\section*{Column tilt under a two-sided azimuthal sweep}

\subsection*{Premises and conventions}

A film grows on a flat substrate by oblique deposition. The $z$ axis is the substrate normal, and $x$ and $y$ are fixed in the substrate plane. The tilt of a column is the angle between its axis and $z$. All azimuths are measured from $x$ in the substrate frame, positive towards $y$. The derivation rests on four premises.

\begin{enumerate}
\item The substrate azimuth alternates between $+\gamma$ and $-\gamma$, with $0\le\gamma\le\pi/2$. The two source directions, seen from the substrate, are therefore separated by $2\gamma$.
\item Each deposit raises the column by the same height $h$, measured along $z$.
\item During one deposit the column axis grows as a straight segment. Its tilt is $\beta$, with $0<\beta<\pi/2$, and it leans towards the azimuth of the source.
\item The direction of a segment depends on the current source direction and not on the preceding segments.
\end{enumerate}

Turning the substrate by $+\gamma$ turns the source by $-\gamma$ in the substrate frame. The alternation thus gives the same pair of source azimuths, $+\gamma$ and $-\gamma$, in exchanged order. The first deposit is labelled $+\gamma$ below; the opposite choice reverses the sign of $y$.

The mean tilt $\beta_{\mathrm{eff}}$ is defined as the tilt of the straight line that joins the foot of the column axis to its top after a whole number of deposit pairs.

\subsection*{Displacement in one deposit}

A segment of tilt $\beta$ that rises by $h$ moves sideways by $h\tan\beta$. Resolving this sideways step along $x$ and $y$ gives, for the two azimuths,
\begin{equation}
\mathbf{s}_{\pm}=h\left(\tan\beta\cos\gamma,\ \pm\tan\beta\sin\gamma,\ 1\right).
\label{eq:segment}
\end{equation}
The $x$ components agree because the cosine is even. The $y$ components are opposite because the sine is odd.

\subsection*{Sum over deposit pairs}

One pair displaces the top of the column axis by
\begin{equation}
\mathbf{s}_{+}+\mathbf{s}_{-}=2h\left(\tan\beta\cos\gamma,\ 0,\ 1\right).
\label{eq:pair}
\end{equation}
By the fourth premise every pair contributes this same vector. After $n$ pairs the displacement is
\begin{equation}
\mathbf{R}_n=2nh\left(\tan\beta\cos\gamma,\ 0,\ 1\right).
\label{eq:total}
\end{equation}
The tangent of the mean tilt is the sideways length of $\mathbf{R}_n$ divided by its height. Since $\cos\gamma\ge0$ in the stated range,
\begin{equation}
\boxed{\tan\beta_{\mathrm{eff}}=\tan\beta\,\cos\gamma .}
\label{eq:result}
\end{equation}
The factors $n$ and $h$ have cancelled. For $\gamma=0$ both deposits come from one side and $\beta_{\mathrm{eff}}=\beta$. For $\gamma=\pi/2$ they come from opposite sides and $\beta_{\mathrm{eff}}=0$.

Averaging by length along the axis gives the same direction. Each segment has length $h/\cos\beta$, so segments of equal height also have equal length. The ratio of the straight distance $|\mathbf{R}_n|$ to the length $L_n=2nh/\cos\beta$ of the axis is
\begin{equation}
\frac{|\mathbf{R}_n|}{L_n}
=\cos\beta\sqrt{1+\tan^2\beta\cos^2\gamma}
=\sqrt{1-\sin^2\beta\sin^2\gamma}.
\label{eq:length}
\end{equation}
The last step uses $\cos^2\beta+\sin^2\beta\cos^2\gamma=1-\sin^2\beta\sin^2\gamma$.

\subsection*{Path of the axis and the meaning of thin deposits}

The slope $dx/dz=\tan\beta\cos\gamma$ is the same in both deposits. The axis therefore stays in the plane
\begin{equation}
x(z)=z\tan\beta\cos\gamma .
\label{eq:plane}
\end{equation}
The slope $dy/dz$ changes sign at each reversal. Within the first pair,
\begin{equation}
y(z)=
\begin{cases}
z\tan\beta\sin\gamma, & 0\le z\le h,\\
(2h-z)\tan\beta\sin\gamma, & h\le z\le 2h,
\end{cases}
\label{eq:zigzag}
\end{equation}
and this path repeats with period $2h$. Its full lateral width is
\begin{equation}
D=h\tan\beta\sin\gamma .
\label{eq:width}
\end{equation}
The average of $y$ over one period is $D/2$, because each half of the path is linear between $0$ and $D$.

Let the horizontal cross-section of the column be a disc of diameter $w$ centred on the axis. Relative to the mean direction, the disc centres run from $y=0$ to $y=D$. On the line through these centres, the points common to all discs run from $D-w/2$ to $w/2$. For $D<w$ the column thus contains a straight core of width
\begin{equation}
w_{\mathrm{core}}=w-D
\label{eq:core}
\end{equation}
along $y$, and the tilt of this core is $\beta_{\mathrm{eff}}$. The condition $D<w$ states how thin the deposits must be for such a core to exist.

If growth stops after an odd number $M$ of deposits, the last one is unpaired. The top then lies at $x=Mh\tan\beta\cos\gamma$, $y=h\tan\beta\sin\gamma$ and $z=Mh$. The line from foot to top has a tilt $\beta_M$ given by
\begin{equation}
\tan\beta_M=\tan\beta\sqrt{\cos^2\gamma+\frac{\sin^2\gamma}{M^2}} .
\label{eq:odd}
\end{equation}
As $M$ grows without bound, this expression tends to Eq.~(\ref{eq:result}).

\subsection*{Unequal deposits}

The role of the second premise appears when the heights are changed to $h_{+}=h(1+f)$ and $h_{-}=h(1-f)$, with $|f|<1$ and $\beta$ unchanged. The pair displacement becomes
\begin{equation}
2h\left(\tan\beta\cos\gamma,\ f\tan\beta\sin\gamma,\ 1\right),
\label{eq:unequalpair}
\end{equation}
because the $y$ steps now differ by $2fh\tan\beta\sin\gamma$. The mean tilt follows from the sideways length and the height:
\begin{equation}
\tan\beta_{\mathrm{eff}}(f)=\tan\beta\sqrt{\cos^2\gamma+f^2\sin^2\gamma}.
\label{eq:unequal}
\end{equation}
Setting $f=0$ restores Eq.~(\ref{eq:result}). At $\gamma=\pi/2$ the residual tilt obeys $\tan\beta_{\mathrm{eff}}=|f|\tan\beta$, and the column leans towards the side of the thicker deposit.

Equal deposits are compared with two cases of unequal deposits in the figure, which shows the mean tilt against $\gamma$ for an assumed single-deposit tilt of $\beta=35^\circ$. All three curves start at $\beta$ for $\gamma=0$ and separate as $\gamma$ grows. Only the curve for equal deposits reaches zero at $\gamma=\pi/2$; the other two end at a residual tilt that is larger for the larger $f$.

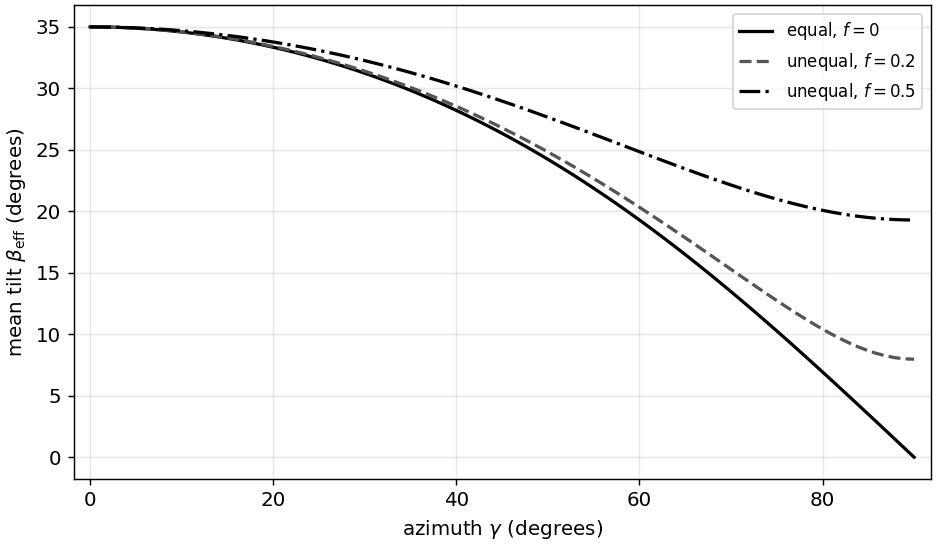

\subsection*{Numerical illustration: serial bideposition of Ta$_2$O$_5$}

Consider a model Ta$_2$O$_5$ film grown by serial bideposition with $\gamma=90^\circ$. Each deposit is $h=3$~nm high, and 50 pairs are grown, so the film thickness is 300~nm. The single-deposit tilt is assumed to be $\beta=35^\circ$, and the column diameter is assumed to be $w=20$~nm. The results below are those of this model.

Equation~(\ref{eq:result}) gives
\begin{equation}
\tan\beta_{\mathrm{eff}}=\tan(35^\circ)\cos(90^\circ)=0,
\qquad \beta_{\mathrm{eff}}=0 .
\label{eq:number}
\end{equation}
The mean column direction is the substrate normal, although every segment is tilted by $35^\circ$. With all deposits from one side, the top of the column would instead be displaced sideways by 210~nm.

The zigzag width from Eq.~(\ref{eq:width}) is $D=2.10$~nm. It is smaller than $w$, so Eq.~(\ref{eq:core}) gives an upright core 17.9~nm wide along $y$. If the last deposit is omitted, $M=99$ and Eq.~(\ref{eq:odd}) gives a tilt of $0.405^\circ$. If all pairs are complete but the deposits are unequal, with an assumed $f=0.02$, Eq.~(\ref{eq:unequal}) gives a residual tilt of $0.802^\circ$. Equal deposits in complete pairs give upright columns.